The second-order single-excitation correction for a Kohn–Sham reference

1. Premises and conventions

I use Hartree atomic units (energies in hartree, lengths in bohr) and treat N nonrelativistic electrons in the field of fixed nuclei. The Hamiltonian is

H = Σ_k h(k) + V,   h = −½∇² + v_ext,   V = Σ_(k<l) 1/r_kl,

where k and l number the electrons. The reference is a system of independent electrons with the one-electron Hamiltonian

h_s = h + u,   h_s φ_p = ε_p φ_p.   (1)

For a Kohn–Sham reference u is a local potential. The general argument needs no more than that u is a real symmetric one-electron operator, so it covers a Hartree–Fock reference too.

The spin orbitals φ_p are real, orthonormal and complete. The labels i, j run over the N lowest, which are occupied; a, b run over the unoccupied ones; p, q, s, t run over all. A sum over unoccupied orbitals includes the integral over the continuum. I assume a gap, so that every difference

Δ_ia = ε_a − ε_i

is at least as large as some positive number. The determinant Φ of the occupied orbitals is then the nondegenerate ground state of H₀ = Σ_k h_s(k). Coulomb integrals are written

(pq|st) = ∫∫ φ_p(1) φ_q(1) (1/r₁₂) φ_s(2) φ_t(2) d1 d2,

where each integration includes a sum over spin.

From the occupied orbitals I build the Hartree potential v_H, the exchange operator K and the Fock operator f:

⟨p|v_H|q⟩ = Σ_j (pq|jj),   ⟨p|K|q⟩ = Σ_j (pj|jq),
f = h + v_H − K.   (2)

The orbitals in (2) are those of h_s, and I do not require them to be eigenfunctions of f.

2. The perturbation expansion

I connect the reference to the physical system along the straight line

H(λ) = H₀ + λW,   W = V − Σ_k u(k),   (3)

with u held fixed. At λ = 1 the potential u cancels and H(1) = H. I assume that the ground state of H(λ) can be expanded about λ = 0 through second order in the energy and that the sums below converge. The correction I am after is part of the coefficient of λ², so its definition does not depend on whether the whole series converges at λ = 1.

I write the state as Φ + λΨ₁ + λ²Ψ₂ + …, with every correction orthogonal to Φ, and the energy as E₀ + λE₁ + λ²E₂ + …, with E₀ = Σ_i ε_i. The first two orders of the Schrödinger equation are

(H₀ − E₀)Ψ₁ = (E₁ − W)Φ,
(H₀ − E₀)Ψ₂ = (E₁ − W)Ψ₁ + E₂Φ.

Projection on Φ gives E₁ = ⟨Φ|W|Φ⟩ and E₂ = ⟨Φ|W|Ψ₁⟩. The zeroth and first orders therefore add up to the expectation value of H,

E_ref = E₀ + E₁ = ⟨Φ|H|Φ⟩ = Σ_i ⟨i|h|i⟩ + ½ Σ_ij [(ii|jj) − (ij|ji)].   (4)

Any other determinant D made from the φ_p is an eigenstate of H₀, with an eigenvalue E₀(D) equal to the sum of its orbital energies. Projecting the first-order equation on D gives ⟨D|Ψ₁⟩ = ⟨D|W|Φ⟩/[E₀ − E₀(D)], and so

E₂ = Σ_(D≠Φ) |⟨D|W|Φ⟩|² / [E₀ − E₀(D)].   (5)

Since W consists of one- and two-electron operators, it changes at most two orbitals of a determinant. The sum (5) thus splits into a part E_SE from single excitations and a part E_DE from double excitations.

3. The single excitations

With creation operators c†_p and annihilation operators c_p, a singly excited determinant is Φ(i→a) = c†_a c_i Φ. Its denominator in (5) is ε_i − ε_a. The one-electron part of W contributes −⟨a|u|i⟩ to its matrix element. The two-electron part is

V = ½ Σ_pqst (pq|st) c†_p c†_s c_t c_q.

To turn Φ into Φ(i→a), this operator has to remove i together with some other occupied orbital j, then create a and restore j. Four assignments of (p,q,s,t) do that. The assignments (a,i,j,j) and (j,j,a,i) each give (ai|jj). The assignments (a,j,j,i) and (j,i,a,j) need one more interchange of fermion operators, and each gives −(aj|ji). The doubling cancels the factor ½, which leaves

⟨Φ(i→a)|V|Φ⟩ = Σ_j [(ai|jj) − (aj|ji)] = ⟨a|v_H − K|i⟩.

I have let the sum include j = i, because the two integrals cancel for that term. Adding the one-electron part, I have

⟨Φ(i→a)|W|Φ⟩ = ⟨a|v_H − K − u|i⟩ = ⟨a|f − h_s|i⟩ = ⟨a|f|i⟩.   (6)

The second equality follows from (1) and (2), and the third from ⟨a|h_s|i⟩ = ε_i⟨a|i⟩ = 0. Inserting (6) in (5) gives the result:

E_SE = Σ_ia |⟨i|f|a⟩|² / (ε_i − ε_a).   (7)

The numerator contains the Fock operator, while the denominator contains the eigenvalues of h_s. The sum runs over spin orbitals. For a closed shell with spin-independent u, the operator f conserves spin and both spins contribute equally, so (7) is twice the same sum over spatial orbitals.

If the Kohn–Sham potential is written u = v_H + v_xc, with v_xc the exchange-correlation potential, the Hartree terms cancel in (6) and the matrix element becomes ⟨a|−K − v_xc|i⟩. The correction then measures the difference between nonlocal exchange and the local potential that stands in its place. A constant added to u changes neither the orbitals nor the differences of their energies, so it leaves E_SE unchanged.

4. Why the term is absent from direct RPA

For a double excitation i→a, j→b no spectator orbital is left to sum over, and the same four assignments give the matrix element (ia|jb) − (ib|ja). An unrestricted sum over i, j, a, b counts each determinant four times, so

E_DE = −¼ Σ_ijab [(ia|jb) − (ib|ja)]² / (Δ_ia + Δ_jb).

The denominator is symmetric under interchange of a and b, so the two squared terms have equal sums, and

E_DE = −½ Σ_ijab (ia|jb)² / (Δ_ia + Δ_jb) + ½ Σ_ijab (ia|jb)(ib|ja) / (Δ_ia + Δ_jb).   (8)

I call these the direct and the exchange term.

The direct random-phase approximation (RPA) is defined by the energy E_ref + E_RPA, with

E_RPA = (1/2π) ∫₀^∞ dω Tr[ln(1 − χ₀v) + χ₀v].

Here v is the Coulomb kernel and χ₀ is the density response of the reference at imaginary frequency,

χ₀(r,r′;ω) = −2 Σ_ia Δ_ia ρ_ia(r) ρ_ia(r′) / (Δ_ia² + ω²),

where ρ_ia is the product φ_i φ_a summed over spin. I replace v by λv at fixed orbitals and expand the logarithm. The linear term cancels, and the coefficient of λ² is −(1/4π) ∫₀^∞ dω Tr[(χ₀v)²]. In the trace, each pair of transitions ia and jb brings a factor (ia|jb)² and a frequency integral of the form

∫₀^∞ dω 4ΔΔ′ / [(Δ² + ω²)(Δ′² + ω²)] = 2π/(Δ + Δ′).

The coefficient of λ² is therefore −½ Σ_ijab (ia|jb)²/(Δ_ia + Δ_jb), the direct term of (8). All further terms of the logarithm are of order λ³ or higher. At second order, direct RPA thus lacks both the exchange term of (8) and E_SE, and adding (7) to it counts nothing twice.

5. The sign, and two cases in which the term vanishes

Sign. Every numerator in (7) is non-negative, and every denominator is negative by the gap premise. Hence

E_SE ≤ 0,

with equality if and only if ⟨a|f|i⟩ = 0 for all i and a.

Hartree–Fock orbitals. I replace one occupied orbital φ_i by φ_i + θφ_a, with θ real. A determinant is linear in each orbital, so Φ becomes Φ + θΦ(i→a), whose squared norm is 1 + θ². Since H₀ has no matrix element between different determinants, (6) also gives ⟨Φ(i→a)|H|Φ⟩ = ⟨a|f|i⟩. The energy expectation value becomes

E_ref + 2θ⟨a|f|i⟩ + O(θ²).   (9)

Mixing occupied orbitals among themselves multiplies Φ by a constant and leaves the energy alone. A Hartree–Fock determinant is by definition stationary under all orbital variations, and by (9) this is equivalent to ⟨a|f|i⟩ = 0 for all i and a. That is Brillouin's theorem. It follows that E_SE vanishes for Hartree–Fock orbitals, and conversely that E_SE = 0 makes Φ a stationary point of the Hartree–Fock energy.

Exact-exchange orbitals of a two-electron singlet. Let both electrons occupy one spatial orbital φ, with opposite spins. The density is n = 2φ². I define

J(r) = ∫ φ(r′)² / |r − r′| d³r′,

so that v_H = 2J. When K acts on an occupied spin orbital, the partner of opposite spin drops out in the spin sum, and what remains is Kφ = Jφ. Consequently

fφ = (h + J)φ = h_s φ + (J − u)φ.   (10)

"Exact exchange" means the Kohn–Sham scheme without correlation in which v_xc is the density derivative of the exchange energy in (4), E_x = −½ Σ_ij (ij|ji). For the singlet the two terms with i = j survive, and E_x is an explicit functional of the density:

E_x = −¼ ∫∫ n(r) n(r′) / |r − r′| d³r d³r′.

Its derivative is v_x = −½v_H = −J, so u = v_H + v_x = J. At self-consistency φ is the lowest eigenfunction of h + J, with J made from that same φ. Then (10) reduces to fφ = εφ, where ε is the occupied eigenvalue. Every ⟨a|f|i⟩ vanishes by orthogonality, and E_SE = 0. The action of f on unoccupied orbitals has not entered the argument.

Equation (10) also gives a converse for this singlet. If E_SE = 0, the function (J − u)φ has no unoccupied component and is proportional to φ. For a local u and a nodeless φ, this forces u to equal J up to a constant.

6. A scaled 1s orbital as the reference

I now take two electrons in a singlet state around a nucleus of charge Z > 5/16, with the model orbital

φ(r) = (ζ³/π)^(1/2) exp(−ζr),   ζ > 0.

Solving (1) for the potential gives v_ext + u = ε + ∇²φ/(2φ) = ε + ζ²/2 − ζ/r. I choose the constant so that the potential vanishes at infinity. The Kohn–Sham system of this model density is then hydrogenic:

h_s = −½∇² − ζ/r,   u = (Z − ζ)/r,   ε = −ζ²/2.

The next level lies at −ζ²/8, so the gap is 3ζ²/8 and the gap premise holds.

I use the scaled radius x = ζr. The radial probability density is P(x) = 4x² exp(−2x), and for any function y(x) I write ⟨y⟩ = ∫₀^∞ P y dx. In particular ⟨1/x⟩ = 1 and ⟨x⟩ = 3/2. By the shell theorem, the charge inside x acts as if it were at the origin and each shell outside contributes a constant. Thus J = ζg(x), with

g(x) = (1/x) ∫₀^x P(y) dy + ∫_x^∞ [P(y)/y] dy = 1/x − (1 + 1/x) exp(−2x).

Its mean is ⟨g⟩ = 1 − 3/8 = 5/8. Each electron has kinetic energy ζ²/2 and nuclear attraction −Zζ, and the repulsion is ζ⟨g⟩. Equation (4) becomes

E_ref = ζ² − 2Zζ + 5ζ/8 = −ζ₀² + d²,   (11)

where ζ₀ = Z − 5/16 and d = ζ − ζ₀. The variational exponent is ζ = ζ₀. I keep d general for the moment, to see what optimizing the exponent does to E_SE.

By (10), the matrix elements in (7) are those of the local function J − u = ζw(x), where

w = w₀ + d/x,   w₀ = g − 5/(16x),   ⟨w₀⟩ = 5/16.   (12)

For no value of d is w constant, since no multiple of 1/x cancels the exponential in g. The converse proved in section 5 then shows that E_SE is strictly negative for every ζ, the variational value included.

In the scaled coordinate, h_s is ζ² times the hydrogen Hamiltonian h₁ = −½∇² − 1/x. I call the ground state of h₁ |0⟩, with e₀ = −½, and its other eigenstates |ν⟩, with eigenvalues e_ν. The factor ζ² in the numerator of (7) cancels the one in the denominator. With the factor 2 for spin,

E_SE = 2 Σ_(ν≠0) |⟨ν|w|0⟩|² / (e₀ − e_ν).   (13)

Because w is spherical, the states that contribute are s states, both bound and continuum.

7. Summing over the unoccupied states

I carry out the sum (13) by solving a differential equation, the method of Dalgarno and Lewis. I look for a function F(x), regular at the origin and with ⟨F⟩ = 0, such that

(h₁ − e₀) F|0⟩ = −(w − ⟨w⟩)|0⟩.   (14)

Projection on |ν⟩ gives ⟨ν|F|0⟩ = ⟨ν|w|0⟩/(e₀ − e_ν), and ⟨0|F|0⟩ is zero by construction. Completeness then turns (13) into

E_SE = 2⟨wF⟩ = 2 ∫₀^∞ P (w − ⟨w⟩) F dx.   (15)

The ground state is proportional to exp(−x). By the product rule, the left side of (14) is |0⟩ times −½(F″ + 2F′/x) + F′, which equals −(PF′)′/(2P). Equation (14) therefore reads (PF′)′ = 2P(w − ⟨w⟩). One integration gives

F′ = 2Q/P,   Q(x) = ∫₀^x P(y) [w(y) − ⟨w⟩] dy.   (16)

I have set the integration constant to zero, because any other value makes F diverge as 1/x at the origin.

Following (12), I split Q into two parts. The term d/x contributes d times

∫₀^x 4(y − y²) exp(−2y) dy = 2x² exp(−2x) = P/2.

For w₀ the integrand is

P (w₀ − 5/16) = (11x/4 − 5x²/4) exp(−2x) − 4(x + x²) exp(−4x).

Integrating term by term from 0 to x, I find

Q = Q₀ + dP/2,   Q₀ = [A exp(−2x) + B exp(−4x)]/8,   (17)
A = 5x² − 6x − 3,   B = 8x² + 12x + 3.

The slope of F is then

F′ = d + [A + B exp(−2x)]/(16x²).

Near the origin B exp(−2x) = 3 + 6x − 10x² + O(x³), so F′ tends to d − 5/16 there. At infinity it tends to d + 5/16. Thus F′ is bounded, F grows at most linearly, and F|0⟩ is normalizable. The free additive constant in F serves to make ⟨F⟩ = 0.

The integrand of (15) is Q′F. Since Q vanishes at the origin and decays exponentially at infinity, integration by parts leaves no boundary term:

E_SE = −2 ∫₀^∞ Q F′ dx = −4 ∫₀^∞ (Q²/P) dx.   (18)

This form shows the negative sign directly. Inserting (17) and using ∫₀^∞ P dx = 1 gives

E_SE = −4 ∫₀^∞ (Q₀²/P) dx − 4d ∫₀^∞ Q₀ dx − d².

With ∫₀^∞ x^m exp(−kx) dx = m!/k^(m+1), the two parts of the middle integral are

∫₀^∞ A exp(−2x) dx = 5/4 − 3/2 − 3/2 = −7/4,
∫₀^∞ B exp(−4x) dx = 1/4 + 3/4 + 3/4 = 7/4.

They cancel, and I am left with

E_SE = −S/64 − d²,   S = ∫₀^∞ [A exp(−x) + B exp(−3x)]² dx/x².   (19)

The cancellation expresses the variational condition. The derivative ∂φ/∂ζ = (3/2 − x)φ/ζ is orthogonal to φ, so it is one particular combination of unoccupied orbitals. Applying (9) to both spins gives dE_ref/dζ = 4⟨(3/2 − x)w⟩, and integration by parts turns this into 4 ∫₀^∞ Q dx = 2d, in agreement with (11). Optimizing ζ thus enforces Brillouin's condition along this one direction in the space of unoccupied orbitals. It removes the term −d² from (19) and leaves −S/64.

8. The remaining integral

Expanding the square in S gives three polynomials, which multiply exp(−kx) with k = 2, 4 and 6 respectively:

A² = 25x⁴ − 60x³ + 6x² + 36x + 9,
2AB = 80x⁴ + 24x³ − 162x² − 108x − 18,
B² = 64x⁴ + 192x³ + 192x² + 72x + 9.

After division by x², the terms in x⁴, x³ and x² can be integrated one at a time. For the three values of k they give

−23/4 − 73/2 + 1024/27 = −467/108.

The linear and constant terms diverge separately at the origin, so I keep them together. The constant terms form the function

C(x) = 9 exp(−2x) − 18 exp(−4x) + 9 exp(−6x),

for which C(0) = C′(0) = 0. Hence C/x vanishes at both ends, and integration by parts gives ∫₀^∞ (C/x²) dx = ∫₀^∞ (C′/x) dx. In C′ the three exponentials have the coefficients −18, 72 and −54. Adding the coefficients 36, −108 and 72 of the linear terms, I obtain

18 ∫₀^∞ [exp(−2x) − 2 exp(−4x) + exp(−6x)] dx/x.

Frullani's formula states that ∫₀^∞ [exp(−αx) − exp(−βx)] dx/x = ln(β/α) for positive α and β. The last expression is therefore 18[ln 2 − ln(3/2)] = 18 ln(4/3), and S = 18 ln(4/3) − 467/108. The correction for the scaled orbital is

E_SE = −(1/64)[18 ln(4/3) − 467/108] − (ζ − ζ₀)².   (20)

Two consequences follow. At the variational exponent, E_SE does not depend on Z. Also, the term −d² in (20) cancels the term +d² in (11), so that

E_ref + E_SE = −(Z − 5/16)² − S/64   (21)

for every ζ. Whatever the reference energy loses through a different choice of exponent, the single excitations return in full.

9. Numerical illustration: H⁻

For H⁻ the nuclear charge is Z = 1, and the variational exponent is ζ₀ = 0.6875. The occupied Kohn–Sham level lies at -0.23633 hartree and the gap is 0.17725 hartree. The closed form gives S = 0.854203, and numerical quadrature of the integral in (19) gives 0.854203. From (11) and (20),

E_ref = -0.472656 hartree,
E_SE = -0.013347 hartree = −0.363 eV,
E_ref + E_SE = -0.486003 hartree.

To see how much of the sum the lowest excitation carries, I use the scaled radial functions 2 exp(−x) for 1s and (2 − x) exp(−x/2)/(2√2) for 2s. They give

⟨2s|f|1s⟩ = (ζ₀/√2) ∫₀^∞ x² (2 − x) exp(−3x/2) w₀(x) dx = 0.01642 hartree.

Its nonzero value shows explicitly that the variational orbital violates Brillouin's condition. With both spins counted, the 1s→2s term of (7) is -0.003042 hartree, or 22.8 percent of E_SE. The larger part comes from the higher bound s states and the continuum together.

With the unscreened exponent ζ = Z instead, the reference energy is -0.375000 hartree and the correction is -0.111003 hartree. Their sum is again -0.486003 hartree, as (21) requires.

The detachment threshold, a ground-state hydrogen atom and a free electron at rest, lies at −½ hartree. The variational determinant lies 0.02734 hartree above it. The single excitations remove 48.8 percent of this excess, which leaves E_ref + E_SE above the threshold by 0.01400 hartree.

The exponent ζ is varied in the plot, which shows the energy of H⁻ (Z = 1) with and without the single excitations. The reference energy is a parabola with its minimum at ζ₀ = 0.6875, while E_ref + E_SE stays at -0.486003 hartree for every ζ, above the detachment threshold. The vertical distance between the two curves is |E_SE|, which is smallest at ζ₀ but still equals S/64 there.

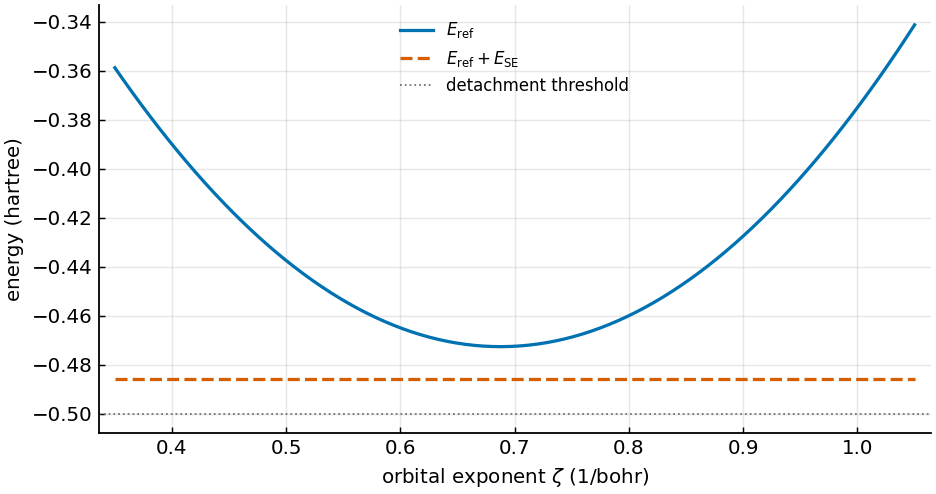

